## The question

A molecule is driven up its vibrational ladder by a laser whose frequency falls linearly in time. I change one condition at a time. What happens to the probability of reaching level 6, in which direction, and by how much?

I use a model diatomic of the HCl kind, with an assumed harmonic wavenumber of 3000 cm$^{-1}$ and an assumed decrease of 100 cm$^{-1}$ from one transition to the next. The chirp rate is set to 0.25 ps$^{-2}$, and the Rabi frequency of the lowest step is an assumed 0.4 ps$^{-1}$. The numbers below belong to this model.

## What I need before changing anything

**Conventions.** All frequencies in formulas are angular. The levels are
$$E_n/\hbar=\omega_e\left(n+\tfrac12\right)-\omega_e x_e\left(n+\tfrac12\right)^2 ,$$
so the step $n-1\to n$ has frequency $\omega_n=\omega_e-n\Delta$, with $\Delta=2\omega_e x_e$. The drive has constant amplitude and frequency $\omega_d(t)=\omega_1-\alpha t$, with $\alpha>0$. It meets step $n$ at
$$t_n=(n-1)\Delta/\alpha .$$
The crossings are therefore 75.3 ps apart.

**Coupling.** I take the dipole as linear in the bond length and use oscillator matrix elements, which grow as $\sqrt n$. Hence $\Omega_n=\sqrt n\,\Omega_0$, and in the rotating-wave approximation the off-diagonal element of $H/\hbar$ is $\Omega_n/2$.

**One crossing.** For a linear sweep through an isolated resonance, the Landau-Zener theorem gives the probability of changing level:
$$p_n=1-e^{-n\lambda},\qquad \lambda=\frac{\pi\Omega_0^2}{2\alpha}.$$
I check the factor at weak coupling. The first-order amplitude has modulus $\frac{\Omega_n}{2}\left|\int_{-\infty}^{\infty} e^{i\alpha t^2/2}\,dt\right|$. Turning the contour by $\pi/4$ makes the integral a Gaussian of modulus $\sqrt{2\pi/\alpha}$. The square is $\pi\Omega_n^2/(2\alpha)=n\lambda$, which matches the expansion of $p_n$.

**The whole climb.** A crossing lasts about $1/\sqrt\alpha$ or $\Omega_n/\alpha$, whichever is longer. Comparing both with $\Delta/\alpha$, I get the conditions for separate crossings: $\Delta\gg\sqrt\alpha$ and $\Delta\gg\Omega_n$. To leading order I then count the one-photon crossings between neighbours and drop multiphoton ones. A single route leads from level 0 to level $N$, so no interference enters and the probabilities multiply:
$$P_N=\prod_{n=1}^{N}\left(1-e^{-n\lambda}\right).$$
The sweep begins well before $t_1$ and stops between $t_N$ and $t_{N+1}$, clear of both crossings.

For $N\to\infty$ the product equals $1/2$ at $\Omega_0/\sqrt\alpha=$ 0.795. My starting case has $\Omega_0/\sqrt\alpha=$ 0.800, hence $\lambda=$ 1.01 and $P_6=$ 0.508. In this case and in every change below, $\sqrt\alpha/\Delta$ and the largest $\Omega_n/\Delta$ stay below $1/8$.

## A slope that also gives a bound

Field and chirp rate act through $\lambda$ alone, so I want the logarithmic slope
$$S=\frac{d\ln P_N}{d\ln\lambda}=\sum_{n=1}^{N}\frac{n\lambda}{e^{n\lambda}-1}.$$
Every term is positive: a larger $\lambda$ helps. Every term also falls as $\lambda$ grows, because the derivative of $y/(e^y-1)$ has the sign of $e^y-1-ye^y$. This expression vanishes at $y=0$ and has derivative $-ye^y<0$.

Thus $\ln P_N$ is a concave function of $\ln\lambda$ and lies below its tangent. When $\lambda$ is multiplied by $k\ne1$,
$$P_N(k\lambda)<k^S P_N(\lambda).$$
Here $S=$ 1.17. This gives me a quick ceiling before I compute any product.

The plot below shows $P_6$ against $\lambda$ on logarithmic axes, with the tangent drawn at the starting value $\lambda=$ 1.01. The curve touches the tangent there and bends away below it on both sides. Towards large $\lambda$ the tangent rises above 1 and no longer limits the probability, while $P_6$ levels off.

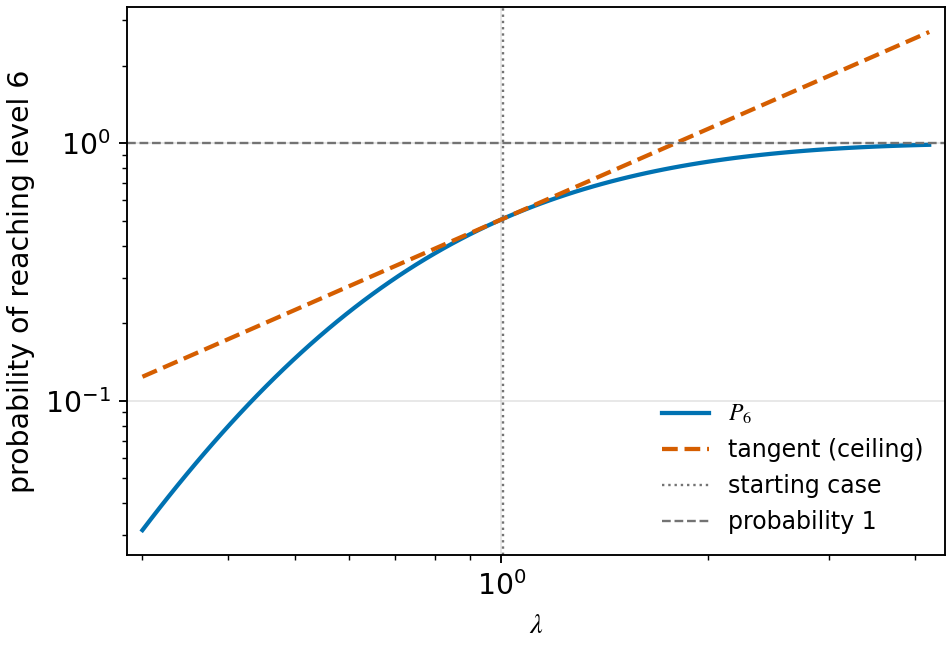

## Change 1: a slightly stronger field

**Reasoning.** I raise the field amplitude by 5 %. The Rabi frequency follows the amplitude, and $\lambda$ follows its square. The probability must rise, with a relative gain below $(1+g)^{2S}-1$, where $g$ is the fractional increase in amplitude. That ceiling is 12.1 %.

**Calculation.** The product gives $P_6=$ 0.566, a relative gain of 11.3 %. The sign agrees and the gain lies under the ceiling.

## Change 2: twice the field

**Reasoning.** Now $\lambda$ becomes $4\lambda$. The tangent is of no use here, since its ceiling exceeds 1. I look at failure instead. The first step fails with probability $e^{-\lambda}$, and doubling the field raises that number to its fourth power. The total failure cannot be less than this. Nor can it exceed the sum of the failures of all steps, so
$$e^{-4\lambda}<1-P_6<\frac{e^{-4\lambda}}{1-e^{-4\lambda}}.$$
The limits are 0.01793 and 0.01826.

**Calculation.** The failure is 0.01825, and $P_6=$ 0.982. The lowest rung accounts for most of the remaining loss because its coupling is the weakest.

## Change 3: twice the chirp rate

**Reasoning.** The drive sweeps any given frequency interval in half the time, and $\lambda$ is halved. The probability must fall. Since $S>1$, the ceiling $2^{-S}P_6$ already lies below half the starting value: it is 0.226.

**Calculation.** I find $P_6=$ 0.148. The fall is steeper than the tangent suggests, because $S$ grows along the way. To undo it I would have to raise the field amplitude by a factor $\sqrt2$, which restores $\Omega_0^2/\alpha$.

## Change 4: twice the anharmonicity

**Reasoning.** My first impulse is to say that a more uneven ladder is harder to climb. But $\Delta$ does not occur in $\lambda$. With field and chirp rate fixed, the probability does not change in this approximation. The crossings merely move apart, and the time from the first to the sixth doubles.

The answer changes if I hold that time fixed. It equals $5\Delta/\alpha$, so doubling $\Delta$ forces me to double $\alpha$, and I am back at change 3.

**Calculation.** At fixed chirp rate, $P_6$ stays at 0.508 while the time grows from 377 ps to 753 ps. At fixed time, $P_6$ drops to 0.148. The question "what does anharmonicity do?" has no answer until I say what is held constant.

## Change 5: a target twice as high

**Reasoning.** I let the sweep run on to level 12. Six more factors, each below 1, must lower the probability. But the added steps have the larger couplings. Their combined relative loss is less than the sum of their failures, and therefore less than
$$\sum_{n=7}^{\infty}e^{-n\lambda}=\frac{e^{-7\lambda}}{1-e^{-\lambda}},$$
which is 0.139 %.

**Calculation.** The relative loss is 0.138 %. Doubling the height costs far less than doubling the chirp rate.

## Change 6: deuterium in place of hydrogen

**Reasoning.** I keep the Morse potential, the slope of the dipole, the field amplitude and the chirp rate. The reduced mass $m$ grows by a factor $r$. With atomic masses of 1.008 amu for H, 2.014 amu for D and 34.97 amu for $^{35}$Cl, $r=$ 1.94.

For a Morse potential of depth $D_e$ and range parameter $a$,
$$\omega_e=a\sqrt{2D_e/m},\qquad \Delta=\hbar a^2/m .$$
The squared dipole element of the lowest step is proportional to $1/(m\omega_e)$, hence to $m^{-1/2}$. So $\lambda$ falls by a factor $\sqrt r$. The heavier oscillator has a smaller zero-point amplitude and couples more weakly. The probability must fall, to less than $r^{-S/2}P_6=$ 0.345.

I must also let the sweep run to lower frequencies. The lowest transition shifts from 2900 cm$^{-1}$ to 2100 cm$^{-1}$.

**Calculation.** With $\lambda=$ 0.721, the product gives $P_6=$ 0.315.

I can recover the original probability by reducing $\alpha$ by the factor $\sqrt r$. Does the climb then take longer than in the light molecule? No: $\Delta$ has shrunk by $r$, so $5\Delta/\alpha$ changes by $r^{-1/2}$. It is 270 ps instead of 377 ps.

## Change 7: a head start of one level

**Reasoning.** Suppose the molecule is in level 1 before the sweep begins. It has one rung less to climb, so I am tempted to cancel the factor $p_1$ and predict a gain. That is wrong. The drive still passes the $0\leftrightarrow1$ resonance first, and there it carries level 1 down by stimulated emission. To go on climbing, the molecule must *fail* to change level at $t_1$:
$$P_6^{(1)}=e^{-\lambda}\prod_{n=2}^{6}\left(1-e^{-n\lambda}\right)=\frac{P_6}{e^{\lambda}-1}.$$
The head start hurts whenever $\lambda>\ln2$, which holds here.

**Calculation.** The probability is 0.293. If I instead start the sweep between $\omega_1$ and $\omega_2$, clear of both, the first crossing is avoided and the naive answer becomes right: $P_6/p_1=$ 0.802.

## Change 8: the sweep reversed

**Reasoning.** Now the frequency rises, from between $\omega_7$ and $\omega_6$ to above $\omega_1$. The upper steps come into resonance while their levels are empty. The step $0\to1$ comes last, and no later crossing takes the population further. Within the one-photon crossings counted here, level 6 receives nothing.

**Calculation.** Level 1 ends with $p_1=$ 0.634, level 0 keeps 0.366, and $P_6=0$. The size of $\alpha$ is the same as at the start; the order of the crossings has changed.

## Summary of the responses

| Condition changed | $\lambda$ | Probability of level 6 |
|---|---:|---:|
| starting case | 1.01 | 0.508 |
| field raised by 5 % | 1.11 | 0.566 |
| field doubled | 4.02 | 0.982 |
| chirp rate doubled | 0.503 | 0.148 |
| anharmonicity doubled, chirp rate fixed | 1.01 | 0.508 |
| anharmonicity doubled, climbing time fixed | 0.503 | 0.148 |
| D in place of H | 0.721 | 0.315 |
| start in level 1, full sweep | 1.01 | 0.293 |
| sweep reversed | 1.01 | 0 |

For the target at level 12, the corresponding probability is 0.508. My order of questions is now fixed: does the change alter $\lambda$, the set of crossings, or their order? The first calls for the slope $S$ or, when its ceiling exceeds 1, for a bound on the failure; the second for adding or replacing factors, and the third for tracing the route again.